# When does a non-polar domain wall become polar inside?

**Question.** I describe a twin wall in LaAlO₃ by a non-polar order parameter that changes sign across the wall, $\phi=\phi_0\tanh(x/\delta)$. It is coupled to the polarisation by an energy density $\tfrac12 d\,\phi^2P^2$ with $d>0$. Since $\phi$ vanishes at the wall centre, the coupling suppresses $P$ less there than in the domains. When does the wall polarise although the domains do not, what profile does $P$ have at the onset, and can I tell from the parameters that my wall stays non-polar?

---

**Answer.** Let $l$ be the positive root of $l(l+1)=d\phi_0^2\delta^2/\kappa$, where $\kappa$ is the gradient coefficient of $P$. The wall becomes unstable to polarisation when

$$\alpha+d\phi_0^2<\frac{\kappa l^2}{\delta^2},\qquad\text{equivalently}\qquad \alpha<-\frac{\kappa l}{\delta^2},$$

where $\alpha$ is the stiffness of $P$ at $\phi=0$. The onset profile is $\operatorname{sech}^l(x/\delta)$. A wall with $\alpha\ge 0$ therefore stays non-polar. The derivation follows.

## Premises

1. All fields depend on $x$, the coordinate normal to the wall. The polarisation has one component $P(x)$, parallel to the wall. Then $\nabla\cdot\mathbf P=0$, so there is no bound charge. With no free charge and no applied field, the electric field is zero and adds no energy.
2. The energy per unit wall area is

$$F=\int_{-\infty}^{\infty}\!\Big[\frac g2\phi'^2+\frac a4(\phi^2-\phi_0^2)^2+\frac\kappa2P'^2+\frac\alpha2P^2+\frac d2\phi^2P^2+\frac b4P^4\Big]dx,$$

with $g,a,\kappa,d,b>0$ and $\alpha$ of either sign. Strain is not a separate variable of the model.

3. $\phi\to\pm\phi_0$ and $P\to0$ as $x\to\pm\infty$.

"Unstable" means that some arbitrarily small $P$ lowers $F$.

## Step 1: the non-polar wall

At $P=0$ the equilibrium condition for $\phi$ is

$$g\phi''=a\phi(\phi^2-\phi_0^2).$$

Insert $\phi_w=\phi_0\tanh(x/\delta)$. The left side is $-(2g\phi_0/\delta^2)\tanh(x/\delta)\operatorname{sech}^2(x/\delta)$, and the right side is $-a\phi_0^3\tanh(x/\delta)\operatorname{sech}^2(x/\delta)$. They agree if

$$\delta^2=\frac{2g}{a\phi_0^2}.$$

The equilibrium condition for $P$ is satisfied by $P=0$, because every term containing $P$ is even in it. So $(\phi_w,0)$ is an equilibrium state.

## Step 2: small deviations separate

Write $\phi=\phi_w+\eta$ and keep terms up to second order in $\eta$ and $P$. The terms linear in $\eta$ cancel by Step 1. The coupling gives $\tfrac d2\phi_w^2P^2$ at second order; its next term, $d\,\phi_w\eta P^2$, is of third order. Hence

$$F-F_w\simeq F_\eta+F_P,$$

$$F_\eta=\frac12\int\big[g\eta'^2+a(3\phi_w^2-\phi_0^2)\eta^2\big]dx,$$

$$F_P=\frac12\int\big[\kappa P'^2+(\alpha+d\phi_w^2)P^2\big]dx.$$

The linear stability of $P$ can thus be studied with $\phi$ held at $\phi_w$.

## Step 3: the Pöschl–Teller form

Define the bulk stiffness $A=\alpha+d\phi_0^2$. In a uniform domain a small $P$ costs $\tfrac12AP^2$ per volume, so the domains are stable against small $P$ when $A>0$.

Since $\tanh^2=1-\operatorname{sech}^2$,

$$\alpha+d\phi_w^2=A-d\phi_0^2\operatorname{sech}^2(x/\delta).$$

The wall acts as an attractive well for $P$. With $s=x/\delta$ and $d\phi_0^2=\kappa l(l+1)/\delta^2$,

$$F_P=\frac{\kappa}{2\delta}\int\Big[P_s^2-l(l+1)\operatorname{sech}^2\!s\;P^2\Big]ds+\frac{A\delta}{2}\int P^2ds,$$

where $P_s=dP/ds$ and

$$l=\frac{-1+\sqrt{1+4d\phi_0^2\delta^2/\kappa}}{2}>0 .$$

## Step 4: completing the square

Expand

$$(P_s+l\tanh s\,P)^2=P_s^2+l\tanh s\,(P^2)_s+l^2\tanh^2\!s\,P^2 .$$

Integrate the middle term by parts. The boundary term vanishes because $P\to0$, leaving $-l\int\operatorname{sech}^2\!s\,P^2ds$. Replacing $\tanh^2s$ by $1-\operatorname{sech}^2s$ in the last term gives

$$\int(P_s+l\tanh s\,P)^2ds=\int\Big[P_s^2-l(l+1)\operatorname{sech}^2\!s\,P^2+l^2P^2\Big]ds .$$

Substituting this into $F_P$ yields

$$F_P=\frac{\kappa}{2\delta}\int(P_s+l\tanh s\,P)^2ds+\frac{\lambda_0}{2}\int P^2dx,\qquad \lambda_0=A-\frac{\kappa l^2}{\delta^2}.$$

The first integral is never negative, so $F_P\ge\tfrac12\lambda_0\int P^2dx$. Equality requires $P_s=-l\tanh s\,P$, that is $(\ln P)_s=-l\tanh s$ for a solution of positive sign. Integration gives

$$P(x)=p\,\operatorname{sech}^l(x/\delta),$$

with a constant $p$, which may have either sign. Because $l>0$, this profile decays on both sides and is an admissible polarisation. So $\lambda_0$ is the lowest stiffness of the wall against polarisation, and it is attained.

## Step 5: the threshold

**If $\lambda_0<0$**, hold $\phi=\phi_w$ and insert the profile just found into the full energy:

$$F-F_w=\frac{\lambda_0}{2}p^2\int\operatorname{sech}^{2l}(x/\delta)\,dx+\frac b4p^4\int\operatorname{sech}^{4l}(x/\delta)\,dx .$$

For small enough $p\neq0$ the negative quadratic term outweighs the quartic one. The non-polar wall is unstable. Since $F$ is unchanged under $P\to-P$, the two signs of $p$ have equal energy.

**If $\lambda_0>0$**, $F_P$ is positive for every nonzero $P$. The other part, $F_\eta$, cannot produce an instability either. By Step 1,

$$a(3\phi_w^2-\phi_0^2)=\frac{g}{\delta^2}\big[4-6\operatorname{sech}^2(x/\delta)\big],$$

which is the same well with $l=2$. The completed square then gives a lowest stiffness $(g/\delta^2)(4-2^2)=0$, so $F_\eta\ge0$.

**At $\lambda_0=0$** the profile $\operatorname{sech}^l(x/\delta)$ costs no energy at second order. It is the onset profile.

The wall is therefore unstable while the domains are stable against small $P$ when

$$\boxed{\,0<\alpha+d\phi_0^2<\frac{\kappa l^2}{\delta^2}\,}$$

## Step 6: what this says about $\alpha$

Use $d\phi_0^2=\kappa(l^2+l)/\delta^2$ in $\lambda_0$:

$$\lambda_0=\alpha+\frac{\kappa l}{\delta^2}.$$

The condition $\lambda_0<0$ becomes $\alpha<-\kappa l/\delta^2$. It is not enough that $\phi$ vanishes at the wall centre: in $F_P$ of Step 2, the negative term $\alpha P^2$ must outweigh both the gradient term $\kappa P'^2$ and the coupling term $d\phi_w^2P^2$, which is positive wherever $P\neq0$ away from the wall centre.

For $\alpha\ge0$ there is a stronger statement, without any expansion. Every term of $F$ that contains $P$ is then non-negative, whatever the profile $\phi(x)$, and the quartic term is positive unless $P=0$ everywhere. Removing $P$ from any polarised configuration lowers its energy, so no minimum of $F$ is polarised.

## Numerical illustration: a model twin wall for LaAlO₃

All parameters here are assumed, so the results belong to the model and are not measured properties of LaAlO₃. Only the product $d\phi_0^2$ is needed, not its factors.

| Assumed parameter | Value |
|---|---|
| $\delta$ | 1 nm |
| $\kappa$ | 2 × 10⁻¹⁰ J m³/C² |
| $d\phi_0^2$ | 3 × 10⁹ J m/C² |
| $\alpha$ | 2 × 10⁹ J m/C² |

First, the depth of the well:

$l(l+1)=d\phi_0^2\delta^2/\kappa=$ 15.0, so $l=$ 3.41.

Next, the two sides of the criterion:

- bulk stiffness $\alpha+d\phi_0^2=$ 5.00 × 10⁹ J m/C²
- threshold $\kappa l^2/\delta^2=$ 2.32 × 10⁹ J m/C²

The bulk stiffness exceeds the threshold, so the wall stays non-polar. Its lowest stiffness is

$\lambda_0=$ 2.68 × 10⁹ J m/C²,

which is 0.536 times the bulk stiffness. The model wall is softer than its domains towards polarisation, but stable.

With the other parameters fixed, instability would require $\alpha$ below $-\kappa l/\delta^2=$ −6.81 × 10⁸ J m/C². The assumed $\alpha$ is positive, so by Step 6 this model wall has no polarised minimum at any amplitude of $P$.

Between the two curves lies the window in which the wall is unstable to polarisation while the domains are stable against small $P$, and it widens as $d\phi_0^2$ grows. The curves give the thresholds in $\alpha$ for the wall (upper) and for the domains (lower), with $\delta=$ 1 nm and $\kappa=$ 2 × 10⁻¹⁰ J m³/C² held fixed.

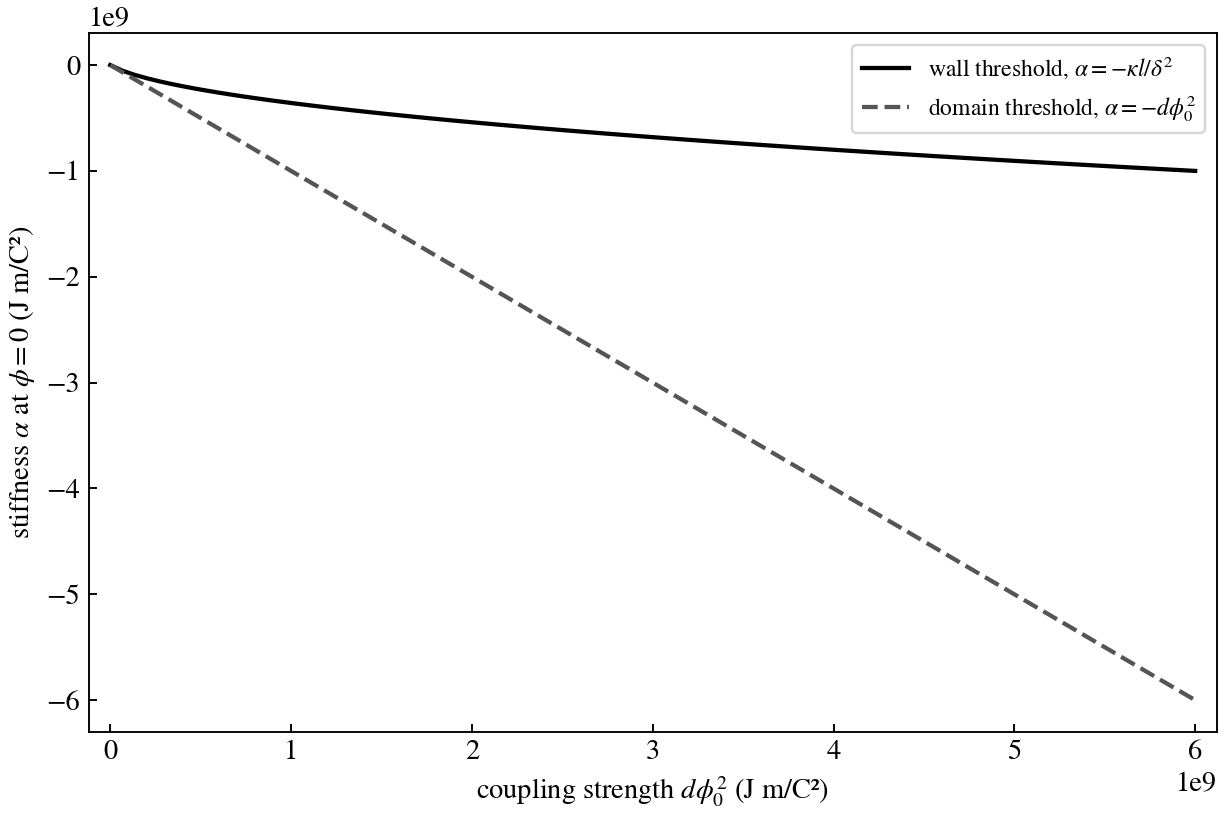

